# Galvanic penetration length under a thin electrolyte film: Co beside Cu

I want the net anodic current density $i(x)$ on a cobalt film that meets a copper film edge to edge, when both are in electrical contact and a thin layer of dilute cleaner covers them. The target is

$$
i(x)=\frac{\Delta E}{\sqrt{R_a}\left(\sqrt{R_a}+\sqrt{R_c}\right)}\,e^{-x/\lambda_a},\qquad \lambda_a=\sqrt{k h R_a}.
$$

## Premises and conventions

The metal surface is the plane $z=0$ and the junction is the line $x=0$. The anode (Co) occupies $x>0$, the cathode (Cu) occupies $x<0$, and nothing varies along the junction. I assume:

1. The liquid fills $0<z<h$. Its conductivity $k$ is uniform, the state is steady, and current obeys Ohm's law, $\mathbf j=-k\nabla\phi$.
2. No current crosses the upper surface $z=h$.
3. The two joined metals form one equipotential body.
4. Each metal polarizes linearly about its own open-circuit potential.
5. The film is thin enough that the solution potential at the metal may be replaced by its average over the depth.
6. Both metals extend far from the junction compared with the decay lengths found below.

Let $E(x)$ be the potential of the joined metals read against a reference electrode in the liquid next to the surface at $x$. The metals are equipotential, so $E(x)=E_*-\phi(x)$ with one constant $E_*$ for both. A current density $i$ is positive when current passes from metal into liquid. Premise 4 then reads

$$
i=\frac{E-E_a}{R_a}\quad(x>0),\qquad i=\frac{E-E_c}{R_c}\quad(x<0).
$$

Here $E_a$ and $E_c$ are the open-circuit potentials in the same liquid, and $\Delta E=E_c-E_a>0$. The polarization resistances $R_a$ and $R_c$ are resistances times area. The current $i$ is a net one: at $E=E_a$ the oxidation and reduction currents on the anode cancel and $i=0$. It is therefore the galvanic current, not the whole dissolution current.

## Step 1: charge balance in the film

With uniform $k$, steady charge conservation gives $\phi_{xx}+\phi_{zz}=0$. I integrate this over the depth and write $\bar\phi$ for the depth average:

$$
h\,\frac{d^2\bar\phi}{dx^2}+\phi_z(x,h)-\phi_z(x,0)=0.
$$

Premise 2 sets $\phi_z(x,h)=0$. At the metal the upward current density is $i=-k\phi_z(x,0)$. Hence

$$
k h\,\frac{d^2\bar\phi}{dx^2}=-i.
$$

Premise 5 lets me put $\bar\phi=E_*-E$, so that

$$
k h\,\frac{d^2E}{dx^2}=i(x).
$$

The current carried along the film in the $+x$ direction, per unit length of junction, is $J=-kh\,d\bar\phi/dx=kh\,dE/dx$. The balance says $dJ/dx=i$: what leaves the metal is added to the film current.

## Step 2: solution over each metal

Over the anode, $E_a$ is constant, so the deviation $E-E_a$ satisfies

$$
\frac{d^2(E-E_a)}{dx^2}=\frac{E-E_a}{\lambda_a^2},\qquad \lambda_a=\sqrt{khR_a}.
$$

Its general solution is a sum of $e^{-x/\lambda_a}$ and $e^{x/\lambda_a}$. The growing term would make $E$ unbounded far from the junction, so I drop it:

$$
E=E_a+A\,e^{-x/\lambda_a}\qquad(x>0).
$$

The same argument over the cathode, with $\lambda_c=\sqrt{khR_c}$, gives

$$
E=E_c-B\,e^{x/\lambda_c}\qquad(x<0).
$$

With these signs, positive $A$ means that the anode is pulled up from its open-circuit potential, and positive $B$ means that the cathode is pulled down from its own.

## Step 3: joining the two sides

The solution potential is continuous at $x=0$, so $E$ is continuous:

$$
E_a+A=E_c-B\quad\Longrightarrow\quad A+B=\Delta E.
$$

The film current $J$ is also continuous, because there is no point source at the junction. Since $k$ and $h$ are the same on both sides, $dE/dx$ is continuous:

$$
-\frac{A}{\lambda_a}=-\frac{B}{\lambda_c}\quad\Longrightarrow\quad B=A\,\frac{\lambda_c}{\lambda_a}.
$$

Substitution in the first condition gives $A(1+\lambda_c/\lambda_a)=\Delta E$, or

$$
A=\Delta E\,\frac{\lambda_a}{\lambda_a+\lambda_c}
=\Delta E\,\frac{\sqrt{R_a}}{\sqrt{R_a}+\sqrt{R_c}},\qquad
B=\Delta E\,\frac{\sqrt{R_c}}{\sqrt{R_a}+\sqrt{R_c}}.
$$

The common factor $\sqrt{kh}$ has cancelled. The anodic current density is $i=(E-E_a)/R_a=(A/R_a)e^{-x/\lambda_a}$, and therefore

$$
\boxed{\,i(x)=\frac{\Delta E}{\sqrt{R_a}\left(\sqrt{R_a}+\sqrt{R_c}\right)}\exp\!\left(-\frac{x}{\sqrt{khR_a}}\right),\qquad x>0\,}
$$

## Step 4: total current and what the result says

The total galvanic current per unit length of junction is

$$
I=\int_0^\infty i\,dx=\frac{A\lambda_a}{R_a}
=\frac{kh\,\Delta E}{\lambda_a+\lambda_c}
=\frac{\sqrt{kh}\,\Delta E}{\sqrt{R_a}+\sqrt{R_c}}.
$$

On the cathode, $i=-(B/R_c)e^{x/\lambda_c}$. Its integral over $x<0$ is $-B\lambda_c/R_c=-kh\,\Delta E/(\lambda_a+\lambda_c)=-I$, so the charge balance closes.

I draw three consequences.

**Film thickness sets the reach, not the peak.** The value $i(0^+)$ contains neither $k$ nor $h$. Making the film four times thicker doubles $\lambda_a$ and doubles $I$, while the current density at the junction stays the same.

**The penetration length is a charge fraction.** The part of $I$ that leaves the anode between the junction and $x$ is $1-e^{-x/\lambda_a}$. Nine tenths of it leaves within $\lambda_a\ln 10$.

**Raising $R_a$ moves the attack outward.** Differentiating $\ln i$ at fixed $x$, $k$, $h$, $R_c$ and $\Delta E$ gives

$$
\frac{\partial \ln i}{\partial R_a}=\frac{1}{2R_a}\left[\frac{x}{\lambda_a}-1-\frac{\sqrt{R_a}}{\sqrt{R_a}+\sqrt{R_c}}\right].
$$

A small increase of $R_a$ lowers $i$ near the junction but raises it beyond

$$
x_*=\lambda_a\left(1+\frac{\sqrt{R_a}}{\sqrt{R_a}+\sqrt{R_c}}\right).
$$

The total $I$ still falls, since $R_a$ enters it through the denominator alone.

## Step 5: how long is "long"?

To give premise 6 a measure, I let the anode end at $x=w_a$ and the cathode at $x=-w_c$, with no film current through either end. The condition $dE/dx=0$ at each end selects hyperbolic cosines:

$$
E-E_a=A'\,\frac{\cosh[(w_a-x)/\lambda_a]}{\cosh(w_a/\lambda_a)},\qquad
E_c-E=B'\,\frac{\cosh[(w_c+x)/\lambda_c]}{\cosh(w_c/\lambda_c)}.
$$

With $t_a=\tanh(w_a/\lambda_a)$ and $t_c=\tanh(w_c/\lambda_c)$, the junction conditions become $A'+B'=\Delta E$ and $A't_a/\lambda_a=B't_c/\lambda_c$. Solving them,

$$
A'=\Delta E\,\frac{\lambda_a t_c}{\lambda_a t_c+\lambda_c t_a},\qquad
I_w=\frac{kh\,A't_a}{\lambda_a}=\frac{kh\,\Delta E}{\lambda_a/t_a+\lambda_c/t_c}.
$$

When $w_a\gg\lambda_a$ and $w_c\gg\lambda_c$, both $t_a$ and $t_c$ tend to 1 and $I_w\to I$. In the opposite limit $t_a\to w_a/\lambda_a$ and $t_c\to w_c/\lambda_c$, so $I_w\to\Delta E/(R_a/w_a+R_c/w_c)$. That is two interfacial resistances in series, with the film resistance gone. The long-metal formula thus requires each metal to be long against its own decay length.

## Step 6: how thin is "thin"?

I can test the depth average on the two-dimensional problem over the anode. Let $\varepsilon(x,z)=E_*-\phi(x,z)-E_a$. It obeys Laplace's equation, with $\varepsilon_z=0$ at $z=h$ and $k\varepsilon_z=\varepsilon/R_a$ at $z=0$. A decaying mode is

$$
\varepsilon=C\cos[q(h-z)]\,e^{-qx}.
$$

The condition at the metal gives $kq\sin(qh)=\cos(qh)/R_a$. With $y=qh$ and $\beta=h/(kR_a)=(h/\lambda_a)^2$ this is

$$
y\tan y=\beta.
$$

On $0<y<\pi/2$ the left side rises from zero without bound, so there is one root there. Between $\pi/2$ and $\pi$ the tangent is negative, so every further positive root exceeds $\pi$, and those modes have decay lengths below $h/\pi$. For small $\beta$ the first root follows from $y\tan y=y^2+y^4/3+\dots$, which gives $y=\sqrt\beta\,(1-\beta/6+\dots)$ and

$$
\frac1q=\lambda_a\left(1+\frac{\beta}{6}+\dots\right).
$$

In this mode the ratio of surface value to depth average is $\cos y/(\sin y/y)=y\cot y=1-\beta/3+\dots$. The replacement in premise 5 is therefore justified for the slow mode when $h\ll kR_a$. The cathode gives the same condition with $R_c$. Right at the junction, where the short modes also enter, premise 5 remains an assumption.

## Numerical illustration: a Co/Cu model coupon

I take a model coupon with a Co strip and a Cu strip, each 5 mm long measured from the junction, under 10 µm of dilute cleaner. The electrochemical inputs are assumed, so the results belong to this model and are not measured properties of Co or Cu:

| Quantity | Assumed value |
|---|---|
| Conductivity $k$ | 0.1 S/m |
| Anode resistance $R_a$ (Co side) | 1000 Ω cm² |
| Cathode resistance $R_c$ (Cu side) | 4000 Ω cm² |
| Open-circuit difference $\Delta E$ | 20 mV |

The decay lengths are

- $\lambda_a=\sqrt{khR_a}=$ 0.316 mm on the Co side,
- $\lambda_c=\sqrt{khR_c}=$ 0.632 mm on the Cu side.

At the junction the Co is raised above its open-circuit potential by $A=$ 6.67 mV, and the current density there is $i(0^+)=$ 0.0667 A/m². Along the Co strip the boxed formula gives:

| Distance from junction (mm) | $i$ (A/m²) |
|---|---|
| 0.1 | 0.0486 |
| 0.5 | 0.0137 |
| 1 | 0.00282 |

The total is $I=$ 2.11 × 10⁻⁵ A per metre of junction, and nine tenths of it leaves the Co within 0.728 mm. A small increase of $R_a$ would raise the local galvanic current density beyond $x_*=$ 0.422 mm.

All three curves start from the same current density at the junction. They show the boxed $i(x)$ along the Co for film thicknesses of 2.5, 10 and 40 µm, with $k=$ 0.1 S/m, $R_a=$ 1000 Ω cm², $R_c=$ 4000 Ω cm² and $\Delta E=$ 20 mV held fixed. The thicker the film, the more slowly the current density falls with distance.

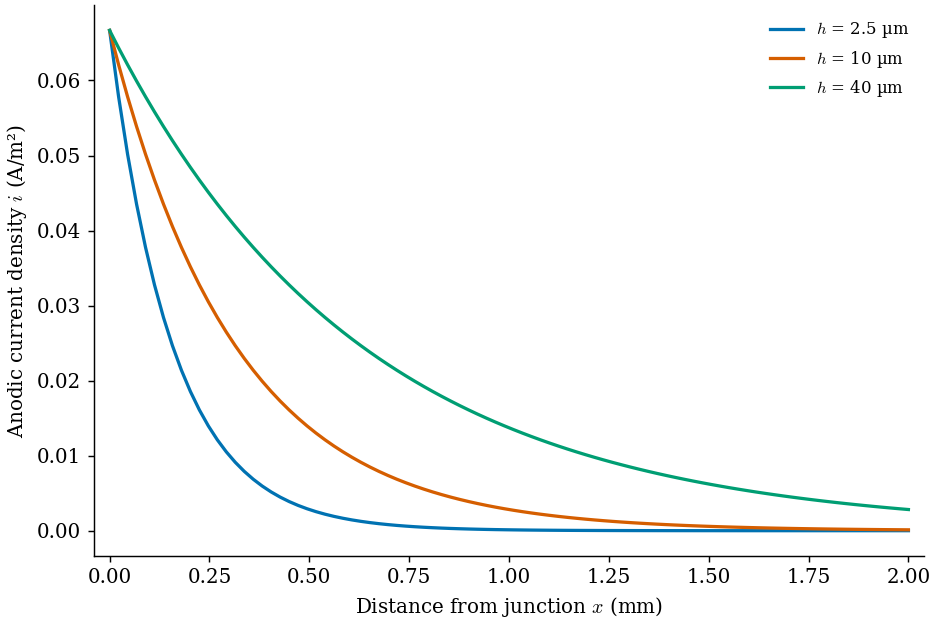

Two checks on the premises use the same inputs. The finite-strip formula gives a total current lower than $I$ by a fraction 1.8 × 10⁻⁷, so the strips count as long for the total current. For the film, $\beta=$ 0.0010 on the Co side, and the first root of $y\tan y=\beta$ gives a decay length that exceeds $\lambda_a$ by a fraction 1.7 × 10⁻⁴. For this model coupon, the galvanic penetration length on the Co is 0.316 mm.